When a mask polygon is fractured for a variable-shaped-beam writer, each rectangle costs one flash. For a polygon with a single boundary and no holes, the fewest non-overlapping, axis-parallel rectangles can be counted before any cut is chosen. The three outlines in the top row have equally many reflex (270°) corners and equally many chords, which are interior segments joining two such corners. They differ in how the chords meet.

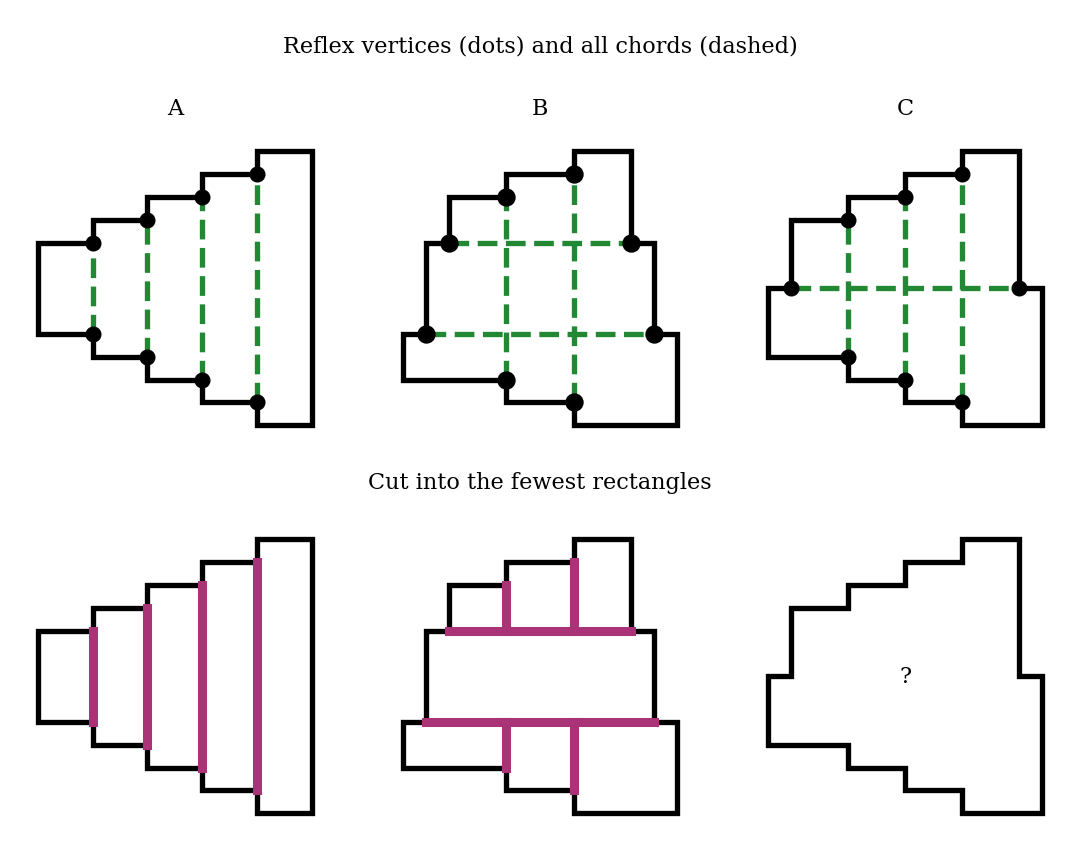

**1. Count the dots.** Call their number $N$. Every reflex corner must be resolved by a cut, and a cut that crosses no other adds one piece. With one cut per dot, you would end with $N+1$ rectangles.

**2. Find the savings.** A cut along a dashed chord resolves two dots at once, saving one rectangle. The savings add up only for chords that share no point. If $L$ is the largest number of such chords, then

$$R_{\min}=N-L+1 .$$

In A no dashed lines meet, so all four count and $R_{\min}=N-3$. Check this against the pieces in the panel below.

**3. Where chords cross, choose.** In B each horizontal chord crosses both vertical ones, so a disjoint set can contain only one direction. Thus $L=2$ and $R_{\min}=N-1$, two rectangles more than in A. The lower panel keeps the horizontal pair as full-length purple cuts. The four dots left over get short vertical cuts that stop at the first wall.

Stopping there matters. Each four-way crossing of cuts adds a rectangle, so cutting B along all four full chords gives $1+4+4=9$ pieces, two above the minimum.

**4. Count conflicts by matching.** Two chords conflict if they share any point, whether they cross, as here, or meet at a common dot. Pair up conflicting chords, using each chord at most once. If $M$ is the largest possible number of pairs, $L$ is the number of chords minus $M$. B allows two pairs. The number of conflicts alone does not fix the loss; what matters is how few chords must be given up to remove them all.

**Now use it on C.** Before reading on, predict the number of rectangles and draw the cuts in the outline marked "?".

*Check.* All the conflicts in C are crossings on one chord, so $M=1$, $L=3$ and $R_{\min}=N-2$. C has only one crossing fewer than B, yet it recovers half of B's loss relative to A.

To draw a minimum tiling, keep the three vertical chords. Two dots remain, at the ends of the rejected horizontal chord. From each, cut horizontally inwards to the nearest vertical chord and stop. The middle stretch of the dashed horizontal line stays uncut.

Had you kept the horizontal chord instead, it would have blocked all three vertical ones. Its single saving would replace three, and even the best completion would need two extra flashes per copy of the polygon.